# How thick must a layer be to crystallize from within?

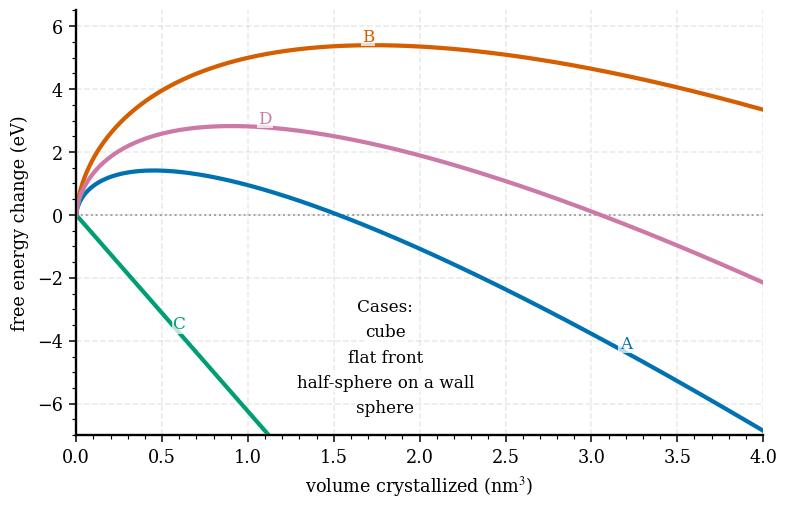

Amorphous silicon at 600 °C can lower its free energy by crystallizing, yet a new crystallite has to climb before it can descend. The curves come from a continuum model of that climb: an interface energy $\gamma$ for each unit of new crystal surface, minus a fixed energy release for each unit of volume. Two heights on this figure are enough to estimate how strongly a wall outcompetes the whole interior of a layer as a place for crystals to begin.

## Finding the pair

The straight line, C, is the flat front. It advances without adding area, so it has no hill. The other three cases must make new surface, and their hills differ only because their shapes need different amounts of it.

The sphere and the half-sphere have a special relation. Let the wall be neutral: contact with crystal costs the same as contact with amorphous material. The flat base of the half-sphere is then free, and only its dome is paid for. Slice a sphere through its centre with such a wall and you get two half-spheres, each with half the surface cost and half the energy release. The half-sphere's curve must therefore be the sphere's curve shrunk by two in both directions.

Test this on the dotted zero line, where the crossings are sharper than the rounded summits. Read the volumes at which blue and pink cross it and take their ratio. That ratio identifies A as the half-sphere and D as the sphere. Orange B is the cube, which needs more surface than a sphere of equal volume.

## Two readings

From the summits I read

- sphere: $W_s = 2.8 \pm 0.1$ eV
- half-sphere: $W_h = 1.4 \pm 0.1$ eV

These are the free energies that thermal fluctuations must supply to bring a nucleus to the top of its hill. The wall saves $\Delta W = W_s - W_h = 1.4$ eV.

## From heights to a thickness

In equilibrium, the number of nuclei at the summit is roughly the number of places where one could sit, times $\exp(-W/kT)$. Here $k$ is Boltzmann's constant and $T$ the temperature. Count one place per atom. With $n \approx 50$ atoms per nm³, a layer of thickness $d$ offers $nd$ places per unit area in its interior, while the wall offers about $n^{2/3}$.

The interior matches the wall when

$$
n d\, e^{-W_s/kT} = n^{2/3} e^{-W_h/kT}
\quad\Longrightarrow\quad
d = n^{-1/3}\, e^{\Delta W/kT}.
$$

The length $n^{-1/3}$ is about 0.27 nm, one atomic spacing. At 600 °C, $kT = 0.0752$ eV, so

$$
\frac{\Delta W}{kT} = \frac{1.4}{0.0752} \approx 18.6,
\qquad
d \approx 0.27\ \mathrm{nm} \times 1.2\times10^{8} \approx 3\ \mathrm{cm}.
$$

An amorphous layer would have to be centimetres thick before its interior held as many critical nuclei as a single neutral wall. For a layer 100 nm thick, the wall leads by a factor of about $3\times10^5$, even though the interior offers hundreds of times more places.

## What the reading error does

An error in $\Delta W$ enters through an exponential. If the two summit readings err in opposite directions, $\Delta W$ is off by 0.2 eV, and $d$ changes by a factor of

$$
e^{0.2/0.0752} \approx 14.
$$

The slicing argument does better. Since $W_h$ must equal $W_s/2$, the saving is also $W_s/2$, and the pink summit alone gives $\Delta W = 1.40 \pm 0.05$ eV. The factor shrinks to

$$
e^{0.05/0.0752} \approx 1.9,
$$

so the reading places $d$ between roughly 1.7 and 6 cm. A geometric relation between two curves has removed most of the uncertainty without a finer ruler.

The model itself is less certain than the reading. It gives a nucleus of a few dozen atoms the interface energy of a large crystal. Barrier heights scale as $\gamma^3$, so a 10% change in $\gamma$ shifts $\Delta W$ by about 30%, or 0.42 eV, and $d$ by a factor of about 270. Even if $d$ is reduced by that factor, it is still about 0.1 mm, roughly a thousand times the thickness of a 100 nm layer. The centimetres are soft; the wall's lead in such a layer survives this test.

## Why crystals begin at the wall

The wall wins because it removes part of the surface bill, and the saving sits in an exponent. Extra thickness adds places only in proportion. To offset each further $kT$ saved at the wall, the layer must become $e \approx 2.7$ times thicker.

How much is saved depends on the wall. One that favours contact with crystal lowers the hill further; one that favours amorphous material gives back part of the advantage. The crystal already lying beneath an amorphous layer is the limiting case: growth there can follow line C, with no surface hill to climb. Atoms at that front must still rearrange, which takes thermal activation of its own, but no critical nucleus has to form first.